\section*{Tensor hyperfine coupling of $4p$ and $4f$ in hydrogen}

\subsection*{Problem}

Model the hydrogen atom as an electron with $g$ factor 2 in the Coulomb field of a fixed point nucleus of spin $1/2$. The nuclear $g$ factor is assumed to be $g_I=5.6$, and the numerical results are those of this model. Angular momenta are in units of $\hbar$, phases follow Condon and Shortley, and $x=r/a_0$. Between states with $l\ge1$ the hyperfine operator is
\begin{equation}
H_{\rm hf}=\frac{K}{x^3}\,(\mathbf I\cdot\mathbf L+T),\qquad
T=3(\mathbf I\cdot\hat{\mathbf r})(\mathbf S\cdot\hat{\mathbf r})-\mathbf I\cdot\mathbf S,\qquad
K=\frac{\mu_0}{4\pi}\,\frac{2g_I\mu_B\mu_N}{a_0^3},
\end{equation}
where $\mathbf L$, $\mathbf S$ and $\mathbf I$ are the orbital momentum, the electron spin and the nuclear spin, and $\mathbf F=\mathbf L+\mathbf S+\mathbf I$. Within a shell the rest of the Hamiltonian is diagonal in $l$ and $j$, with energies, to order $\alpha^2E_h$,
\begin{equation}\label{eq:fs}
E_{nj}=-\frac{E_h}{2n^2}-\frac{\alpha^2E_h}{2n^3}\left(\frac{1}{j+1/2}-\frac{3}{4n}\right).
\end{equation}
Use the nonrelativistic radial functions, normalised by $\int_0^\infty R_{nl}^2x^2\,dx=1$:
\begin{equation}
R_{41}=N_p\,x(80-20x+x^2)e^{-x/4},\qquad
R_{43}=N_f\,x^3e^{-x/4},\qquad
R_{21}=\frac{x\,e^{-x/2}}{2\sqrt6},
\end{equation}
with $N_p=1/(256\sqrt{15})$ and $N_f=1/(768\sqrt{35})$. For $l\ge1$, $\langle x^{-3}\rangle_{nl}=1/[n^3l(l+\tfrac12)(l+1)]$. The constants are
\begin{equation}
\begin{aligned}
\mu_0/4\pi&=1.00000 \times 10^{-7}\ \mathrm{T^2\,m^3/J}, & a_0&=5.29177 \times 10^{-11}\ \mathrm{m},\\
\mu_B&=9.27401 \times 10^{-24}\ \mathrm{J/T}, & \mu_N&=5.05078 \times 10^{-27}\ \mathrm{J/T},\\
h&=6.62607 \times 10^{-34}\ \mathrm{J\,s}, & E_h/h&=6579.68\ \mathrm{THz},\\
1/\alpha&=137.036.
\end{aligned}
\end{equation}

(a) For two states of the same $n$ with $l'>l$, prove the Pasternack--Sternheimer relation
\begin{equation}\label{eq:ps}
J_s\equiv\int_0^\infty R_{nl}R_{nl'}\,x^{-s}\,x^2\,dx=0,\qquad s=2,3,\dots,l'-l+1.
\end{equation}

(b) Find which $4p$ and $4f$ levels the symmetries allow $H_{\rm hf}$ to couple, and calculate the angular matrix of $\mathbf I\cdot\mathbf L+T$ for them.

(c) Find their coupling element, their hyperfine shifts and their separation within the $n=4$ shell. Give the contributions to the coupling from the regions between the radial nodes.

(d) Calculate the corresponding coupling of $2p$ and $4f$, and the first-order amplitude of $2p$ in the $4f$ state.

\subsection*{Solution}

\paragraph{(a) The radial integrals.}
The functions $u=xR_{nl}$ and $v=xR_{nl'}$ obey $u''=Au$ and $v''=Bv$, where
\begin{equation}
A=\frac{l(l+1)}{x^2}-\frac2x+\frac1{n^2}
\end{equation}
and $B$ is the same expression with $l'$. Put $\delta=l'-l$ and $\sigma=l+l'+1$. Since both states have the same $n$, the energy drops out of the difference:
\begin{equation}
A-B=-\frac{\delta\sigma}{x^2},\qquad
C\equiv A+B=\frac{\delta^2+\sigma^2-1}{2x^2}-\frac4x+\frac2{n^2}.
\end{equation}
Define $P=uv$ and $W=u'v-uv'$, so that $J_s=\int_0^\infty Px^{-s}dx$. Both decay exponentially at infinity, and at the origin $P\propto x^{\sigma+1}$ and $W\propto x^{\sigma}$. The radial equations give
\begin{equation}\label{eq:w}
W'=(A-B)P=-\frac{\delta\sigma}{x^2}\,P.
\end{equation}
Integration from $0$ to $\infty$ yields $\delta\sigma J_2=0$, hence $J_2=0$.

To reach higher powers, note that $P''=CP+2u'v'$ and $2(u'v')'=CP'-(A-B)W$. Therefore
\begin{equation}\label{eq:p3}
P'''=C'P+2CP'+\frac{\delta\sigma}{x^2}\,W.
\end{equation}
Multiply by $x^{1-s}$ and integrate by parts. At the origin the boundary terms are of order $x^{\sigma-s}$, so they vanish for $1\le s\le\sigma-1$. With Eq.~\eqref{eq:w} used in the last line,
\begin{equation}
\begin{aligned}
\int_0^\infty x^{1-s}P'''\,dx&=s(s^2-1)J_{s+2},\\
\int_0^\infty x^{1-s}(C'P+2CP')\,dx&=s(\delta^2+\sigma^2-1)J_{s+2}-4(2s-1)J_{s+1}+\frac{4(s-1)}{n^2}J_s,\\
\delta\sigma\int_0^\infty x^{-s-1}W\,dx&=\frac{\delta\sigma}{s}\int_0^\infty x^{-s}W'\,dx=-\frac{\delta^2\sigma^2}{s}J_{s+2}.
\end{aligned}
\end{equation}
By Eq.~\eqref{eq:p3} the first line is the sum of the other two. Multiplying by $s$ and collecting terms gives
\begin{equation}\label{eq:rec}
(s^2-\delta^2)(s^2-\sigma^2)\,J_{s+2}=4s\left[\frac{s-1}{n^2}\,J_s-(2s-1)\,J_{s+1}\right].
\end{equation}
For $\delta=1$ the claim is $J_2=0$, already shown. For $\delta\ge2$ the factor on the left is nonzero for $1\le s\le\delta-1$, because $\delta<\sigma$. At $s=1$ the coefficient of $J_1$ is zero and the right side is $-4J_2=0$, so $J_3=0$. Each further step turns $J_s=J_{s+1}=0$ into $J_{s+2}=0$, up to $J_{\delta+1}=0$. This proves Eq.~\eqref{eq:ps}. In particular,
\begin{equation}
\langle nl|r^{-2}|n,l+1\rangle=0,\qquad \langle nl|r^{-3}|n,l+2\rangle=0.
\end{equation}
At $s=\delta$ the left factor vanishes, and that step places no condition on $J_{\delta+2}$.

\paragraph{(b) The angular matrix.}
$H_{\rm hf}$ conserves parity, $F$ and the projection $M$, and its elements are independent of $M$. The $p$ levels have $F=0,1$ for $j=1/2$ and $F=1,2$ for $j=3/2$. The $f$ levels have $F=2,3$ for $j=5/2$ and $F=3,4$ for $j=7/2$. The one pair with a common $F$ is thus $4p_{3/2}$ and $4f_{5/2}$ with $F=2$.

Let $\boldsymbol\Sigma=\mathbf S+\mathbf I$. A spin singlet has $F=l$, so both states are triplets. With triplet spin functions $\chi_\mu$, coupled in the order $\mathbf L+\boldsymbol\Sigma$, their $M=2$ components are
\begin{equation}
|p\rangle=Y_{11}\chi_1,\qquad
|f\rangle=\sqrt{\tfrac1{21}}\,Y_{31}\chi_1-\sqrt{\tfrac5{21}}\,Y_{32}\chi_0+\sqrt{\tfrac57}\,Y_{33}\chi_{-1}.
\end{equation}
Applying $(\mathbf S\cdot\hat{\mathbf r})|{\uparrow}\rangle=\tfrac12(\cos\theta\,|{\uparrow}\rangle+\sin\theta\,e^{i\phi}|{\downarrow}\rangle)$ to each spin, with $\mathbf I\cdot\mathbf S=1/4$ in the triplet, gives
\begin{equation}
T\chi_1=\tfrac14\left[(3\cos^2\theta-1)\chi_1+3\sqrt2\,\sin\theta\cos\theta\,e^{i\phi}\chi_0+3\sin^2\theta\,e^{2i\phi}\chi_{-1}\right].
\end{equation}
The two states span the odd-parity angular functions with $F=M=2$, so $T|p\rangle=T_{pp}|p\rangle+T_{fp}|f\rangle$. Compare the coefficients of $\chi_{-1}$, using $Y_{11}=-\sqrt{3/(8\pi)}\,\sin\theta\,e^{i\phi}$ and $Y_{33}=-\sqrt{35/(64\pi)}\,\sin^3\theta\,e^{3i\phi}$:
\begin{equation}
\frac34\sqrt{\frac3{8\pi}}=T_{fp}\sqrt{\frac57}\sqrt{\frac{35}{64\pi}},\qquad
T_{fp}=\frac{3\sqrt6}{10}=0.735.
\end{equation}
The angular factor of the coupling is therefore nonzero.

The mean of $\cos^2\theta$ in $Y_{11}$ is $1/5$, so $T_{pp}=-1/10$. In the triplet $T=\tfrac32(\boldsymbol\Sigma\cdot\hat{\mathbf r})^2-1$, with eigenvalues $1/2$ and $-1$. The $2\times2$ block is not a multiple of the unit matrix, so it has both eigenvalues. Its trace is then $-1/2$, and $T_{ff}=-2/5$.

The operator $\mathbf I\cdot\mathbf L$ conserves $l$. Between triplet states $\mathbf I$ acts as $\boldsymbol\Sigma/2$, so its diagonal elements are $[F(F+1)-l(l+1)-2]/4$, which is $1/2$ for $p$ and $-2$ for $f$. In the basis $(|p\rangle,|f\rangle)$,
\begin{equation}\label{eq:ang}
\mathbf I\cdot\mathbf L+T=\begin{pmatrix}2/5&3\sqrt6/10\\ 3\sqrt6/10&-12/5\end{pmatrix}.
\end{equation}

\paragraph{(c) Energies in the $n=4$ shell.}
The energy scale has the unit $(\mathrm{T^2\,m^3/J})(\mathrm{J/T})^2/\mathrm{m^3}=\mathrm J$ and the value
\begin{equation}
K=3.540 \times 10^{-25}\ \mathrm J,\qquad K/h=534.3\ \mathrm{MHz}.
\end{equation}
For $l=1$ and $l'=3$, Eq.~\eqref{eq:ps} covers $s=2$ and $s=3$. The coupling element is
\begin{equation}
V=K\,T_{fp}\,J_3=0,
\end{equation}
whatever the value of $g_I$. Direct integration confirms this. For integer $s\le6$,
\begin{equation}
\begin{aligned}
J_s&=N_pN_f\int_0^\infty x^{6-s}(80-20x+x^2)e^{-x/2}dx\\
&=N_pN_f\,2^{9-s}(6-s)!\,(s-2)(s-3).
\end{aligned}
\end{equation}
The neighbouring integrals $J_1=0.0136$ and $J_4=2.84 \times 10^{-5}$ are nonzero, so for this pair the range of $s$ in Eq.~\eqref{eq:ps} cannot be extended.

The integrand of $J_3$ has the antiderivative $N_pN_f\Phi(x)$, where $\Phi(x)=2x^4(10-x)e^{-x/2}$. A region $x_a<x<x_b$ contributes $KT_{fp}N_pN_f[\Phi(x_b)-\Phi(x_a)]$ to $V$. The nodes of $R_{41}$ lie at $x=10\mp2\sqrt5$, that is, at $r_1=0.293$ nm and $r_2=0.766$ nm. The regions $r<r_1$, $r_1<r<r_2$ and $r>r_2$ give, in this order,
\begin{equation}
V/h=(45.9\ \mathrm{kHz})+(-70.5\ \mathrm{kHz})+(24.6\ \mathrm{kHz})=0.
\end{equation}

The Hamiltonian of the pair is thus diagonal: within the shell the two levels neither mix nor repel. Their hyperfine shifts follow from Eq.~\eqref{eq:ang} with $\langle x^{-3}\rangle_{41}=0.005208$ and $\langle x^{-3}\rangle_{43}=3.720 \times 10^{-4}$:
\begin{equation}
\begin{aligned}
\epsilon_p/h&=\tfrac25\,(K/h)\,\langle x^{-3}\rangle_{41}=1.113\ \mathrm{MHz},\\
\epsilon_f/h&=-\tfrac{12}5\,(K/h)\,\langle x^{-3}\rangle_{43}=-0.477\ \mathrm{MHz}.
\end{aligned}
\end{equation}
By Eq.~\eqref{eq:fs} the fine-structure interval is
\begin{equation}
\Delta=E_{4,5/2}-E_{4,3/2}=\frac{\alpha^2E_h}{2\cdot4^3}\left(\frac12-\frac13\right),\qquad
\Delta/h=456.22\ \mathrm{MHz}.
\end{equation}
The level $4f_{5/2}$, $F=2$ therefore lies above $4p_{3/2}$, $F=2$ by
\begin{equation}
(\Delta+\epsilon_f-\epsilon_p)/h=454.63\ \mathrm{MHz}.
\end{equation}

\paragraph{(d) Different shells.}
For $2p$ and $4f$ the difference $A-B$ contains the additional constant $1/4-1/16=3/16$, so Eq.~\eqref{eq:w}, on which the proof rests, no longer holds. The angular factor is unchanged, and the radial integrand is positive:
\begin{equation}
\tilde J_3=\int_0^\infty R_{21}R_{43}\,\frac{dx}{x}
=\frac{N_f}{2\sqrt6}\int_0^\infty x^3e^{-3x/4}dx
=\frac{N_f}{2\sqrt6}\,3!\left(\frac43\right)^4=8.52 \times 10^{-4}.
\end{equation}
The coupling of $2p_{3/2}$ and $4f_{5/2}$ with $F=2$ is
\begin{equation}
\tilde V/h=(K/h)\,T_{fp}\,\tilde J_3=334\ \mathrm{kHz}.
\end{equation}
To leading order in $\alpha$ the energy denominator is $E_4-E_2=\tfrac3{32}E_h$, or $616.8$ THz after division by $h$. First-order perturbation theory gives the amplitude of $2p$ in the $4f$ state as
\begin{equation}
c_{2p}=\frac{\tilde V}{E_4-E_2}=5.42 \times 10^{-10}.
\end{equation}
With the nonrelativistic radial functions used here, the first-order amplitude of $4p$ in the same state is zero, because $J_3=0$.

The coupling accumulated inside a radius $r$ rises steadily to $\tilde V/h=334$ kHz for $2p$ and $4f$, but returns to zero for $4p$ and $4f$. The curves show $(K/h)\,T_{fp}\int_0^{r/a_0}R_{n1}R_{43}\,dx/x$ for $n=2$ and $n=4$, with $F=2$ and $g_I=5.6$. The $4p$ curve turns at the nodes of $R_{41}$, reaching $45.9$ kHz at $r_1$ and $-24.6$ kHz at $r_2$, and the region beyond $r_2$ cancels this remainder exactly.

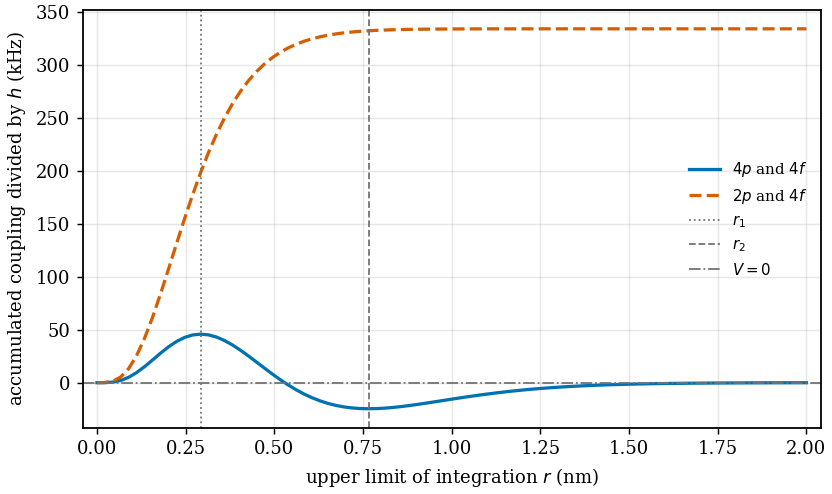

